## Local equilibrium and the shape stability of a growing sphere

A solid sphere of radius $R$ grows in its pure melt, whose temperature far away is $T_\infty = T_m-\Delta T$. If the interface is in local equilibrium, the sphere first becomes unstable, through the $l=2$ harmonic, at

$$R_0=\left(7+4\,\frac{K_s}{K_l}\right)r^*,\qquad r^*=\frac{2\gamma T_m}{L\,\Delta T}.$$

Here $K_s$ and $K_l$ are the conductivities of solid and liquid, $\gamma$ is the interface energy and $L$ the latent heat per volume. "Unstable" means that the amplitude of a small distortion grows in time. This section drops the assumption of local equilibrium and keeps the others: quasi-static heat flow (Laplace's equation in both phases), equal densities, no convection, and isotropic interface properties.

### Where the assumption enters

Local equilibrium fixes the interface temperature by curvature alone: $T_I=T_m-\Gamma\kappa$, with $\Gamma=\gamma T_m/L$ and $\kappa$ the sum of the principal curvatures, equal to $2/R$ for the sphere. An interface that needs a driving force to advance obeys instead, with linear kinetics,

$$T_I=T_m-\Gamma\kappa-\frac{v}{\mu},$$

where $v$ is the normal velocity, positive for growth, and $\mu$ the kinetic coefficient. Local equilibrium is the limit $\mu\to\infty$. The heat balance at the interface is the same in both cases:

$$Lv=K_s\,\partial_nT_s-K_l\,\partial_nT_l ,$$

with the normal pointing into the liquid.

### The undistorted sphere

The solid is at the uniform temperature $T_I$, and the liquid has $T_l=T_\infty+\Theta R/r$ with $\Theta=T_I-T_\infty$. The heat balance gives $V=K_l\Theta/(LR)$. Inserting this in the interface condition yields

$$\Theta\left(1+\frac{\ell}{R}\right)=\Delta T-\frac{2\Gamma}{R},\qquad \ell=\frac{K_l}{L\mu}.$$

Since $2\Gamma=r^*\Delta T$,

$$\Theta=\Delta T\,\frac{R-r^*}{R+\ell}.$$

The kinetic length $\ell$ thus reduces the temperature difference that drives heat into the melt.

### The distorted sphere

Let the surface be $r=R+\delta\,Y_l$, with $|\delta|\ll R$. To first order in $\delta$,

$$\kappa=\frac2R+\frac{(l-1)(l+2)}{R^2}\,\delta\,Y_l,\qquad v=V+\dot\delta\,Y_l .$$

The interface temperature therefore changes by $\theta\,Y_l$, where

$$\theta=-\frac{\Gamma(l-1)(l+2)}{R^2}\,\delta-\frac{\dot\delta}{\mu}.$$

The harmonic corrections to the temperature fields are $\theta\,(r/R)^lY_l$ in the solid and $b\,(R/r)^{l+1}Y_l$ in the liquid. At the displaced surface the undistorted liquid field has fallen by $\Theta\delta Y_l/R$, so continuity requires $b=\theta+\Theta\delta/R$. The first-order heat balance is

$$L\dot\delta=\frac{lK_s}{R}\theta-\frac{2K_l\Theta}{R^2}\delta+\frac{(l+1)K_l}{R}b .$$

Substituting $b$ and $\theta$, and writing $S_l=l+1+lK_s/K_l$, gives

$$\frac{\dot\delta}{\delta}=\frac{K_l(l-1)}{LR^2}\;\frac{\Theta-\Gamma(l+2)S_l/R}{1+\ell S_l/R}.$$

Kinetics acts twice. The denominator slows growth and decay alike, but it is positive and cannot change the sign. The onset moves because $\Theta$ is smaller. The capillary term in the numerator contains no $\mu$: at the onset $\dot\delta=0$, so the distortion causes no change in kinetic undercooling.

### The corrected radius

Put $q_l=(l+2)S_l/2$. With the expression for $\Theta$, the numerator has the sign of

$$R^2-r^*R-q_l\,r^*(R+\ell).$$

The product of the roots of this quadratic is negative, so it has one positive root, and the harmonic grows when $R$ exceeds it. At fixed $R>0$ the quadratic decreases as $q_l$ increases, so the root rises with $l$. The case $l=1$ is a neutral translation. The first instability is therefore $l=2$, for which

$$q\equiv q_2=6+4\,\frac{K_s}{K_l},\qquad R_0=(1+q)\,r^*,$$

and the onset radius is

$$R_c=\frac{R_0+\sqrt{R_0^2+4q\,r^*\ell}}{2}.$$

For $\ell\to0$ this returns $R_0$. Expanding to first order in $\ell$ gives the correction

$$\boxed{R_c\simeq R_0+\frac{q}{1+q}\,\ell
=R_0+\frac{6+4K_s/K_l}{7+4K_s/K_l}\;\frac{K_l}{L\mu}}$$

At fixed material parameters the added length does not depend on $\Delta T$, whereas $R_0$ varies as $1/\Delta T$. The relative correction therefore grows in proportion to the undercooling.

The quadratic also gives $R_c-R_0=q\,r^*\ell/R_c$. Because $R_c>R_0$, the full shift is smaller than the first-order shift $q\,r^*\ell/R_0$.

### Size for a nucleus undercooled by 100 K

Take a model copper nucleus with these assumed parameters:

- $T_m=$ 1350 K and $L=$ 1.8 × 10⁹ J/m³
- $\gamma=$ 0.2 J/m²
- $K_s=$ 320 W/(m K) and $K_l=$ 160 W/(m K)
- $\mu=$ 1 m/(s K)

The results below belong to this model and are not measured properties of copper.

The critical radius is $r^*=$ 3 nm, and local equilibrium puts the onset at $R_0=$ 45 nm. The kinetic length is $\ell=$ 88.9 nm, which exceeds $R_0$. The first correction is 83.0 nm, also larger than $R_0$, so the expansion cannot be cut off there. The full root gives $R_c=$ 87.6 nm, which is 1.95 times the local-equilibrium value.

The total undercooling at this onset divides into three parts: 3.42 K for curvature, 48.6 K for interface kinetics and 47.9 K for heat flow in the melt. Local equilibrium sets the second part to zero.

Since $\mu$ is assumed, the table repeats the calculation with two larger assumed values, all else unchanged.

| $\mu$ in m/(s K) | $\ell$ in nm | first-order shift in nm | full shift $R_c-R_0$ in nm |
|---:|---:|---:|---:|
| 1 | 88.9 | 83.0 | 42.6 |
| 10 | 8.89 | 8.30 | 7.16 |
| 100 | 0.889 | 0.830 | 0.815 |

The two shifts approach each other as $\mu$ increases, as the expansion requires.

The relative first-order correction reaches a chosen fraction $f$ at the undercooling

$$\Delta T_f=f\,\frac{2\gamma T_m}{L\,\ell}\,\frac{(1+q)^2}{q}.$$

For $f=1/10$ and $\mu=$ 1 m/(s K), the model gives $\Delta T_f=$ 5.42 K. Below this undercooling the kinetic shift is less than one tenth of $R_0$. At 100 K the onset radius of the model has to be taken from the full root.

The three onset radii nearly coincide at small undercooling and separate as $\Delta T$ grows, with the full root $R_c$ lying between the local-equilibrium value $R_0$ below and the first-order result above. They are plotted against $\Delta T$ for $\mu=$ 1 m/(s K), with the other material parameters of the model held fixed, and the vertical line marks $\Delta T_f$ for $f=1/10$.

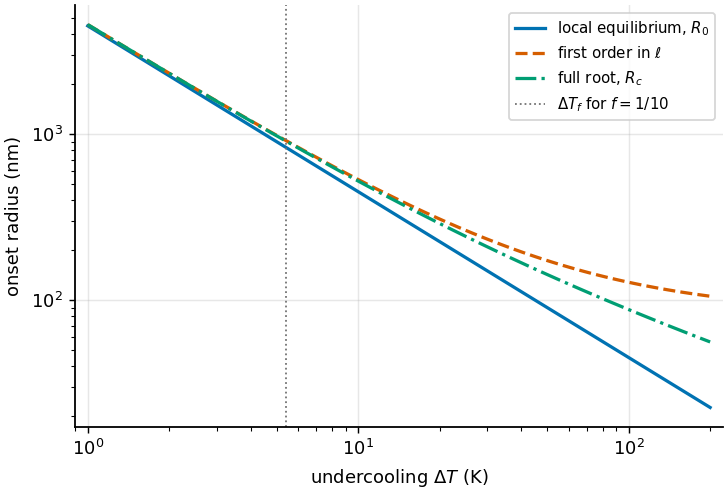

